\section*{Interstitial diffusivity reduced by reversible traps}

\subsection*{Result}

Free self-interstitials of concentration $C_I$ diffuse with constant diffusivity $D_I$ through an isothermal crystal. The crystal contains a uniform density $C_T$ of immobile traps, each holding at most one interstitial. The model has no drift, clustering or recombination with vacancies. The flux is therefore
\begin{equation}
\mathbf J=-D_I\nabla C_I .
\label{eq:flux}
\end{equation}
Capture and release are taken to be in local equilibrium, with an equilibrium constant $K$ that has the dimension of a volume. The bound concentration is then
\begin{equation}
C_B=C_T\,\frac{KC_I}{1+KC_I},
\label{eq:iso}
\end{equation}
and the total concentration $C=C_I+C_B$ obeys
\begin{equation}
\frac{\partial C}{\partial t}=\nabla\cdot\left(D_{\mathrm{eff}}\nabla C\right),
\qquad
D_{\mathrm{eff}}=\frac{D_I}{1+KC_T/(1+KC_I)^2}.
\label{eq:result}
\end{equation}
For dilute interstitials, $KC_I\ll1$, this reduces to
\begin{equation}
D_{\mathrm{eff}}=\frac{D_I}{1+KC_T}.
\label{eq:dilute}
\end{equation}
Below, $u=KC_I$ and $b=KC_T>0$.

\subsection*{A wrong attempt}

The following argument is wrong, and so is its answer. By Eq.~\eqref{eq:iso} the ratio of bound to free interstitials is $C_B/C_I=b/(1+u)$, so the free fraction is
\begin{equation}
f=\frac{C_I}{C}=\frac{1}{1+b/(1+u)}.
\label{eq:frac}
\end{equation}
Since the free fraction carries the flux, the attempt writes
\begin{equation}
\mathbf J=-D_I\nabla(fC)=-D_I f\,\nabla C
\qquad\text{(wrong)}
\label{eq:slip}
\end{equation}
and reads off the diffusivity
\begin{equation}
D_{\mathrm w}=D_I f=\frac{D_I}{1+KC_T/(1+KC_I)}
\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
This tends to Eq.~\eqref{eq:dilute} as $u\to0$, so the dilute limit does not expose the mistake.

\subsection*{The symptom}

Take a layer $0<x<L$ with $C_I=C_0$ at $x=0$ and $C_I=0$ at $x=L$. In the steady state the traps neither fill nor empty, and the flux is independent of $x$. Equation~\eqref{eq:flux} gives a linear profile of $C_I$ and
\begin{equation}
J=\frac{D_IC_0}{L},
\label{eq:steady}
\end{equation}
whatever the trap density.

A diffusivity $D$ for the total concentration must reproduce this flux through $JL=\int D\,dC$, taken from the empty face to the supplied one. With $KC=u+bu/(1+u)$ and $u_0=KC_0$, the attempt gives instead a flux $J_{\mathrm w}$ with
\begin{equation}
\begin{aligned}
\frac{J_{\mathrm w}}{J}
&=\frac{1}{u_0}\int_0^{u_0}\frac{1+b/(1+u)^2}{1+b/(1+u)}\,du\\
&=1+\frac{1}{u_0}\left[\ln(1+u_0)-(1+b)\ln\left(1+\frac{u_0}{1+b}\right)\right].
\end{aligned}
\label{eq:symptom}
\end{equation}
The integrand is below unity for $u>0$, so $J_{\mathrm w}<J$. The attempt makes the steady flux depend on the traps, in contradiction to Eq.~\eqref{eq:steady}.

\subsection*{The faulty line}

Equation~\eqref{eq:frac} is correct. The fault is the second equality of Eq.~\eqref{eq:slip}, which treats $f$ as constant in space. The free fraction rises as the traps fill, and the product rule gives
\begin{equation}
\nabla(fC)=\left(f+C\,\frac{df}{dC}\right)\nabla C .
\end{equation}
Dropping the positive second term puts the ratio $C_B/C_I$ where the slope $dC_B/dC_I$ belongs. The ratio says how the interstitials already present are shared between the two states. The slope says how added ones are shared, and a gradient compares places that differ by such an addition.

\subsection*{The mended derivation}

Let capture occur at the rate $k_fC_I(C_T-C_B)$ per unit volume and release at the rate $k_rC_B$. Equating the two, with $K=k_f/k_r$, gives Eq.~\eqref{eq:iso}. Both processes conserve $C$, so
\begin{equation}
\frac{\partial C}{\partial t}=-\nabla\cdot\mathbf J=D_I\nabla^2C_I .
\label{eq:cons}
\end{equation}
The slope of the isotherm is
\begin{equation}
\frac{dC_B}{dC_I}=\frac{KC_T}{(1+KC_I)^2}=\frac{b}{(1+u)^2}.
\end{equation}
Because $K$ and $C_T$ are uniform, the chain rule gives
\begin{equation}
\nabla C=\left[1+\frac{b}{(1+u)^2}\right]\nabla C_I .
\end{equation}
Equation~\eqref{eq:flux} becomes $\mathbf J=-D_{\mathrm{eff}}\nabla C$, and Eq.~\eqref{eq:cons} becomes Eq.~\eqref{eq:result}. The limit $u\to0$ yields Eq.~\eqref{eq:dilute}.

Applying the chain rule to the time derivative instead gives the equation for the free interstitials,
\begin{equation}
\frac{\partial C_I}{\partial t}=D_{\mathrm{eff}}\nabla^2C_I ,
\label{eq:free}
\end{equation}
in which $D_{\mathrm{eff}}$ stands outside the derivatives. Since $D_{\mathrm{eff}}\,dC=D_I\,dC_I$, the steady flux of Eq.~\eqref{eq:steady} is restored.

\subsection*{Size of the error}

The attempt underestimates the diffusivity by the factor
\begin{equation}
\rho=\frac{D_{\mathrm{eff}}}{D_{\mathrm w}}=1+\frac{bu}{(1+u)^2+b},
\end{equation}
which tends to $1+u$ as $b\to\infty$ at fixed $u$. Its derivative $d\rho/du$ has the sign of $1+b-u^2$, so its maximum is
\begin{equation}
\rho_{\max}=\frac{1+\sqrt{1+b}}{2}
\qquad\text{at}\qquad u=\sqrt{1+b}.
\end{equation}

Consider epitaxial silicon with a carbon concentration of $10^{18}$~cm$^{-3}$ at $800\,^\circ$C, and assume that each carbon atom is one trap. For this temperature assume $K=10^{-13}$~cm$^3$ and $D_I=10^{-8}$~cm$^2$/s; the numbers that follow belong to this model. Then $b=1.00 \times 10^{5}$, and the dilute diffusivity is $1.00 \times 10^{-13}$~cm$^2$/s. The table uses three assumed free concentrations, with $C_0=C_I$ in the last column.

\begin{center}
\begin{tabular}{cccccc}
\hline
$C_I$ (cm$^{-3}$) & $u$ & $D_{\mathrm{eff}}$ (cm$^2$/s) & $D_{\mathrm w}$ (cm$^2$/s) & $\rho$ & $J_{\mathrm w}/J$\\
\hline
$10^{11}$ & $0.0100$ & $1.02 \times 10^{-13}$ & $1.01 \times 10^{-13}$ & $1.01$ & $0.995$\\
$10^{13}$ & $1$ & $4.00 \times 10^{-13}$ & $2.00 \times 10^{-13}$ & $2.00$ & $0.693$\\
$10^{14}$ & $10$ & $1.21 \times 10^{-11}$ & $1.10 \times 10^{-12}$ & $11.0$ & $0.240$\\
\hline
\end{tabular}
\end{center}

The factor peaks at $\rho_{\max}=159$, where $C_I=3.16 \times 10^{15}$~cm$^{-3}$.

In the middle row half the traps are filled. Hold both faces of a layer of assumed thickness $L=1$~$\mu$m at that concentration. By Eq.~\eqref{eq:free}, linearised about this uniform state, a small disturbance proportional to $\sin(\pi x/L)$ decays with the time constant
\begin{equation}
\tau=\frac{L^2}{\pi^2D_{\mathrm{eff}}}=2530\ \mathrm{s}.
\end{equation}
The wrong diffusivity gives $5070$~s, about twice as long.

A gap opens between $D_{\mathrm{eff}}$ and $D_{\mathrm w}$ as the traps fill, although both start at the dilute value and both end at $D_I$; they are plotted against $C_I$ for $C_T=10^{18}$~cm$^{-3}$, $K=10^{-13}$~cm$^3$ and $D_I=10^{-8}$~cm$^2$/s. The correct diffusivity reaches $D_I/2$ near $u=\sqrt b$, the wrong one only near $u=b$, where $C_I\approx C_T$. On the logarithmic axis the gap measures $\rho$, and it is widest, a factor of 159, at the marked concentration $C_I=3.16 \times 10^{15}$~cm$^{-3}$.

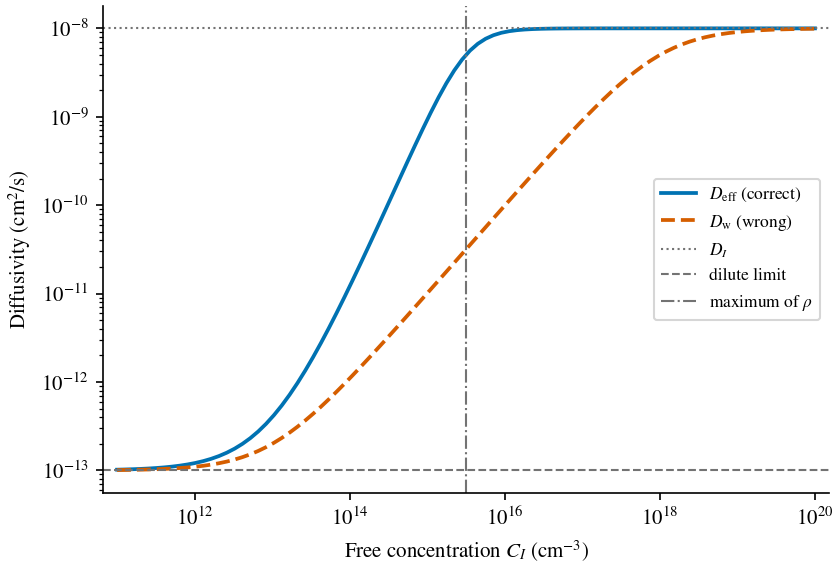

